# Choosing an approximation for the thermal annihilation rate of muon pairs

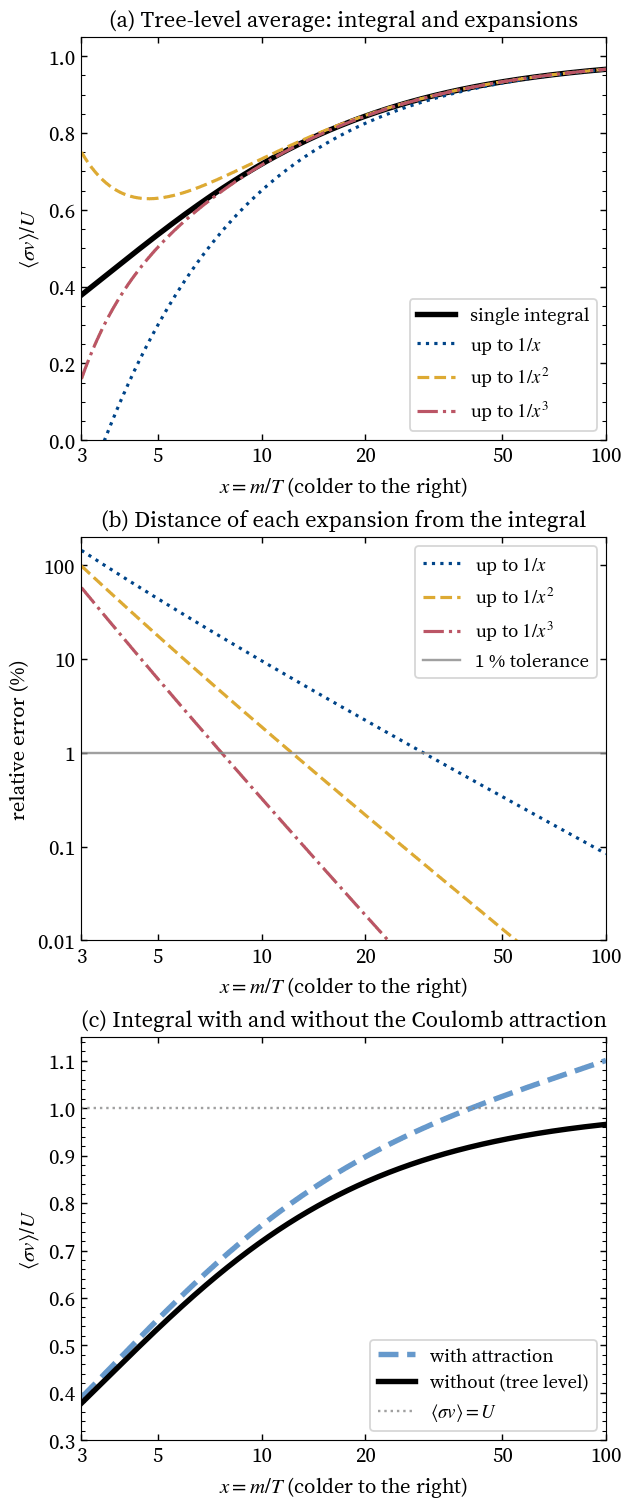

**Figure 1. Thermally averaged rate coefficient for $\mu^+\mu^-\to e^+e^-$ in a dilute gas.** The inverse temperature is $x=m/T$, with $m$ the muon rest energy (105.66 MeV) and $T$ in energy units. Averages $\langle\sigma v\rangle$ are divided by $U=\pi\alpha^2/m^2$ (in units $\hbar=c=1$), the tree-level value for a pair at rest; $\alpha$ is the fine-structure constant. (a) Numerical integral over collision energies, with one-photon exchange only, and its expansion in $1/x$ cut after the first, second and third powers. (b) Absolute relative deviation of each expansion from that integral; the grey line marks 1 %. (c) The same integral with and without the Coulomb attraction between the muons. Both species follow Maxwell–Boltzmann statistics. Annihilation into two photons, a separate channel of comparable size, is not included, nor are medium effects and further radiative corrections.

For a tree-level calculation, the order of the expansion can be chosen from Fig. 1b: take the hottest point of the planned temperature range, which has the smallest $x$, and use the lowest order whose line lies below the tolerance there. For a scan that starts at $x=15$ ($T\approx7$ MeV) and runs towards colder gas, the blue dotted line is still above the grey line while the yellow dashed one is already below it. Terms up to $1/x^2$ therefore suffice for 1 %. The slopes show what a stricter tolerance costs. An expansion cut after $1/x^n$ has an error that falls roughly as $x^{-(n+1)}$, so a tenfold smaller error requires $x$ to be larger by a factor of about $10^{1/(n+1)}$: 3.2, 2.2 and 1.8 for the three orders. The first-order expansion, which reaches 1 % near $x=30$, thus reaches 0.1 % only near the right edge of the panel. At 0.1 %, the scan from $x=15$ needs the third-order term. To the left of the point where the salmon line meets the grey one, none of the three expansions achieves 1 %, and the integral itself should be used.

For the physical rate in this channel, the Coulomb attraction sets a stronger condition. At $x=20$ the two curves in Fig. 1c stand at about 0.90 and 0.845, an enhancement of 6–7 %, whereas the third-order expansion deviates from the tree-level integral by only about 0.02 % (Fig. 1b). The omitted attraction is thus some three hundred times larger than the truncation error. Higher powers of $1/x$ cannot supply it: the attraction favours slow pairs, and for weak coupling its relative contribution grows as $\alpha\sqrt{\pi x}$ on cooling, while the leading thermal reduction shrinks as $3.5/x$. Equating the two gives $x\approx42$, close to where the dashed curve in Fig. 1c crosses the dotted line. Around this crossing the constant $U$, with no thermal correction at all, is a better estimate than the fully converged tree-level average, which lies about 8 % too low. For a quick estimate between $x=30$ and $x=50$, we therefore recommend $\langle\sigma v\rangle=U$, which stays within about 5 % of the dashed curve. This agreement comes from two opposing effects and does not persist on further cooling, as the continued rise of the dashed curve shows. In colder gas, the integral should be evaluated with the attraction included. Towards the hot end of the plot, pairs are relativistic and the slow-pair factor behind the dashed curve no longer stands for the whole correction: other radiative terms of order $\alpha$ are comparable and partly cancel it. The gap of about 3 % at $x=3$ is therefore not a correction to apply by itself. A 1 % target for the physical rate calls for the complete set of order-$\alpha$ corrections, in hot and cold gas alike.